# Choosing a flux and a mesh for a 20 nm drift layer

**The need.** Electrons drift towards a contact across 20 nm with a drop of 2 V. The density is $10^{15}$ cm⁻³ upstream and $10^{17}$ cm⁻³ at the downstream contact. Your solver uses equal cells and offers two edge fluxes: centred, with drift from the mean of the two node densities, and upwind, with drift from the upstream node alone. Choose a flux and a cell count for each job; neither may produce a negative density.

- **Starting mesh:** 10 to 20 cells, nodal error at most $1.5\times10^{16}$ cm⁻³.
- **Final mesh:** at most 250 cells, nodal error at most $10^{15}$ cm⁻³.

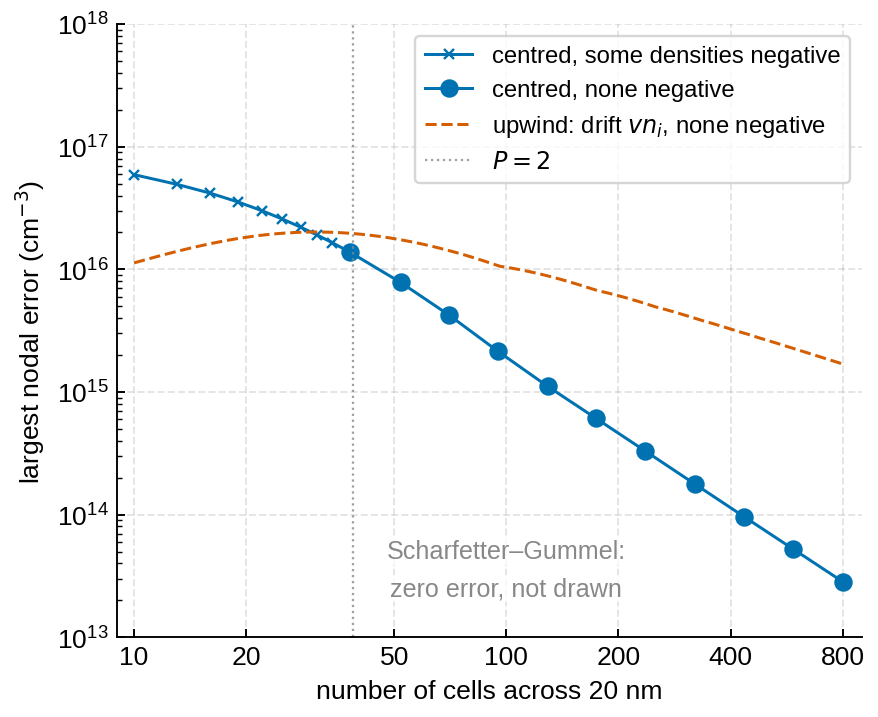

The errors are measured against the exact solution for constant drift speed $v$ and diffusivity $D$, without generation or recombination. The mesh Peclet number is $P=vh/D$, with $h$ the cell width.

**Starting mesh.** The crosses rule out the centred flux throughout this range. On the dashed curve, follow the error from 10 to 20 cells: it moves the wrong way for a refinement. The true density rises only within about $D/v=0.26$ nm of the downstream contact, while upwinding smears that rise over roughly a cell. Refining first brings the last interior node closer to the contact, into the smeared rise but not yet into the true one.

Choose **upwind with 10 cells**. Its error is about $1.1\times10^{16}$ cm⁻³, a margin of about 1.3; at 20 cells the specification is already broken. This is a merit at the nodes only: a straight line drawn from the last interior node to the contact would still misplace the steep rise.

**Final mesh.** Now the order of the curves is reversed. Find where the blue curve passes $10^{15}$ cm⁻³; that is the minimum cell count. The upwind curve has not reached this level even at 800 cells. Continuing its nearly first-order fall, error $\propto 1/N$ for $N$ cells, would require roughly $800\times1.7=1360$ cells.

Choose **centred with 200 cells**. The error there is just under $5\times10^{14}$ cm⁻³, a margin of about 2. The sign is safer still: $P=2$ falls at 38.7 cells, so $P=2\times38.7/200=0.39$, five times below the limit that guarantees nonnegative densities.

**Where the choice changes.** Between the crossing of the curves and the first filled circle, centred has the smaller error but negative densities, so the sign requirement decides for upwind. If you can add the Scharfetter–Gummel flux, it serves both jobs: it is exact at the nodes in this problem. With a field that varies inside a cell it loses that exactness but keeps the sign.

The cell counts assume $D/v$ from the Einstein relation at 300 K. Real electrons at 1 MV/cm are hot, so recompute $P$ with their actual $v$ and $D$ before transferring these margins to a device.